# Congruent sublimation and the minimum of total pressure

## Question

A solid compound AB sublimes with decomposition at fixed temperature $T$:

$$\mathrm{AB(s)} \rightleftharpoons \mathrm{A(g)} + \tfrac12\,\mathrm{B_2(g)} .$$

**Premises.**

1. The solid has the fixed composition AB and is the sole condensed phase. Its chemical potential per formula unit, $\mu_{AB}$, depends on $T$ alone.
2. The vapour is an ideal mixture of A atoms and B$_2$ molecules, with no other species.
3. The vapour is in equilibrium with the solid.

**Conventions.** Pressures are divided by the standard pressure $p^\circ$: $a = p_A/p^\circ$ and $b = p_{B_2}/p^\circ$. The total pressure is $P = (a+b)\,p^\circ$. Chemical potentials are counted per particle, and $k$ is the Boltzmann constant.

(a) Derive the equilibrium condition linking $a$ and $b$. [3 marks]

(b) Find the least total pressure at which the solid and its vapour coexist. [5 marks]

(c) Show that this state is the one reached by congruent sublimation into a closed, initially evacuated vessel, and derive the reason from the Gibbs–Duhem relation. [4 marks]

(d) The vapour now effuses steadily into vacuum through a small orifice. Find the new pressure ratio and the total pressure. [5 marks]

(e) Evaluate the results for a model of MgO at 2000 K, with $p^\circ$ = 100 kPa and an assumed standard Gibbs energy of reaction of 3.3 eV per formula unit. The vapour of the model consists of Mg and O$_2$. [3 marks]

## Solution

### (a) Equilibrium condition

Equilibrium requires that the reaction leave the Gibbs energy stationary:

$$\mu_{AB} = \mu_A + \tfrac12\mu_{B_2}.$$

For the ideal gases, $\mu_A = \mu_A^\circ + kT\ln a$ and $\mu_{B_2} = \mu_{B_2}^\circ + kT\ln b$. Define

$$\Delta G^\circ = \mu_A^\circ + \tfrac12\mu_{B_2}^\circ - \mu_{AB}.$$

Substitution gives $kT\ln\!\left(a\,b^{1/2}\right) = -\Delta G^\circ$, so that

$$a\,b^{1/2} = K, \qquad K = \exp\!\left(-\frac{\Delta G^\circ}{kT}\right). \tag{1}$$

At fixed $T$ the right side is constant. One variable remains free: the vapour may be rich in A or rich in B$_2$.

### (b) Minimum of the total pressure

Equation (1) gives $a = K b^{-1/2}$. The total pressure becomes a function of $b$ alone:

$$\frac{P}{p^\circ} = b + K b^{-1/2}, \qquad \frac{1}{p^\circ}\frac{dP}{db} = 1 - \frac{K}{2}\,b^{-3/2}.$$

The derivative vanishes at

$$b_0 = \left(\frac{K}{2}\right)^{2/3}.$$

It is negative for $b<b_0$ and positive for $b>b_0$. The pressure therefore falls up to $b_0$ and rises beyond it, which makes $b_0$ the single minimum over all $b>0$.

Since $K = 2b_0^{3/2}$, equation (1) gives

$$a_0 = K b_0^{-1/2} = 2b_0 .$$

Hence

$$\boxed{p_A = 2p_{B_2}, \qquad P_{\min} = 3b_0\,p^\circ = 3\cdot 2^{-2/3}K^{2/3}\,p^\circ} \tag{2}$$

### (c) Why the minimum is congruent

Let the closed vessel contain $N_A$ atoms of A and $N_{B_2}$ molecules of B$_2$ in the gas. All of them came from the solid, whose composition stays AB. The vapour therefore holds as many A atoms as B atoms:

$$N_A = 2N_{B_2}.$$

Both gases share the same volume and temperature, so the ideal-gas law turns this into $p_A = 2p_{B_2}$. This is the ratio in (2). Because (1) fixes one state for each ratio, the vessel reaches the state of minimum pressure.

The reason follows from the Gibbs–Duhem relation for the vapour at constant temperature, with $V$ the gas volume:

$$V\,dP = N_A\,d\mu_A + N_{B_2}\,d\mu_{B_2}.$$

Along the coexistence curve $\mu_{AB}$ is constant, so $d\mu_A + \tfrac12 d\mu_{B_2} = 0$, or $d\mu_{B_2} = -2\,d\mu_A$. Therefore

$$V\,dP = \left(N_A - 2N_{B_2}\right)d\mu_A .$$

The pressure is stationary precisely when the vapour has the composition of the solid. With $d\mu_A = kT\,da/a$ and $N_i = p_iV/kT$, the same relation reads

$$\frac{1}{p^\circ}\frac{dP}{da} = \frac{a-2b}{a},$$

which agrees with direct differentiation of $P/p^\circ = a + K^2/a^2$.

### (d) Steady effusion

**Additional premises.** The orifice is small enough for molecular flow and leaves the gas inside uniform and Maxwellian. No molecule returns from the vacuum. Equilibrium (1) is maintained inside the cell.

**Flux of one species.** A gas of molecular mass $m_i$ and number density $n_i = p_i/kT$ sends through unit area per unit time

$$J_i = n_i\int_0^\infty v\,\sqrt{\frac{m_i}{2\pi kT}}\;e^{-m_iv^2/2kT}\,dv = n_i\sqrt{\frac{kT}{2\pi m_i}} = \frac{p_i}{\sqrt{2\pi m_i kT}} .$$

Here $v$ is the velocity component along the outward normal of the orifice.

**Balance.** Let the solid decompose at a net rate of $r$ formula units per unit time, and let the orifice have area $S$. Then

$$\frac{dN_A}{dt} = r - SJ_A, \qquad \frac{dN_{B_2}}{dt} = \frac r2 - SJ_{B_2}.$$

In the steady state both derivatives vanish. Eliminating $r$ gives $J_A = 2J_{B_2}$. It is now the escaping stream, rather than the gas in the cell, that has the composition AB. Inserting the fluxes,

$$\boxed{\frac{p_A}{p_{B_2}} = 2\sqrt{\frac{m_A}{m_{B_2}}} = 2s, \qquad s = \sqrt{\frac{m_A}{m_{B_2}}}} \tag{3}$$

The mass $m_{B_2}$ is that of the whole molecule. Molar masses may replace molecular masses, since their ratio is the same.

**Pressures.** Put $a = 2sb$ into (1): $2s\,b^{3/2} = K$. Thus

$$b_e = \left(\frac{K}{2s}\right)^{2/3}, \qquad a_e = 2s\,b_e, \qquad P_e = (1+2s)\left(\frac{K}{2s}\right)^{2/3}p^\circ .$$

Division by (2) removes $K$:

$$\frac{P_e}{P_{\min}} = \frac{1+2s}{3\,s^{2/3}} . \tag{4}$$

The effusing state lies on the curve (1), so part (b) guarantees $P_e \ge P_{\min}$. Equality requires $a_e = 2b_e$, hence $s=1$, that is, $m_A = m_{B_2}$.

**What steady effusion minimises.** The total number flux is proportional to

$$\Phi = \frac{a}{\sqrt{m_A}} + \frac{b}{\sqrt{m_{B_2}}}, \qquad b = \frac{K^2}{a^2}.$$

Since $db/da = -2b/a$,

$$\frac{d\Phi}{da} = \frac{1}{\sqrt{m_A}} - \frac{2b}{a\sqrt{m_{B_2}}} .$$

As $a$ grows along the curve, $b/a = K^2/a^3$ falls, so this derivative changes sign once, from negative to positive. Its zero is condition (3). Steady effusion thus minimises the number of particles escaping per unit time, whereas congruent sublimation in the closed vessel minimises the total pressure.

### (e) Numerical illustration

The masses are 24.305 amu for Mg and 31.998 amu for O$_2$. At 2000 K, $kT$ = 0.1723 eV. With the assumed Gibbs energy, (1) gives $K$ = 4.83 × 10⁻⁹.

The mass factor is $s$ = 0.8715, so the effusion ratio $p_{\mathrm{Mg}}/p_{\mathrm{O_2}}$ is 1.743 instead of 2. Equations (2) and (3) then yield:

| Quantity | Closed vessel | Steady effusion |
|---|---:|---:|
| $p_{\mathrm{Mg}}$ / Pa | 0.3602 | 0.3441 |
| $p_{\mathrm{O_2}}$ / Pa | 0.1801 | 0.1974 |
| Total pressure / Pa | 0.5404 | 0.5415 |

Because $s<1$, effusion lowers the Mg pressure and raises the O$_2$ pressure relative to the closed vessel. By (4), the total pressure during effusion exceeds the minimum by 0.21 percent.

The oxygen pressure $p_{\mathrm{O_2}}$ is varied along the coexistence curve (1), and the total pressure $P$ is plotted against it for the model at 2000 K with $\Delta G^\circ$ = 3.3 eV. The closed vessel sits at the minimum. Steady effusion lies at a slightly higher oxygen pressure, where the curve is still nearly flat, so the total pressure hardly rises.

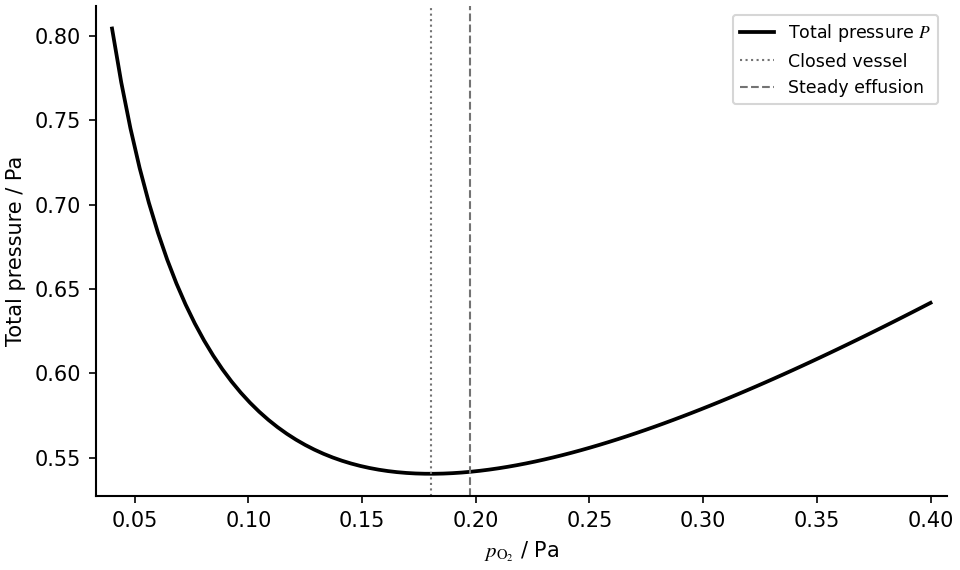

The absolute pressures belong to the model, since they rest on the assumed Gibbs energy. The pressure ratios and the relative excess do not contain $K$; they follow from the two masses and the stated premises.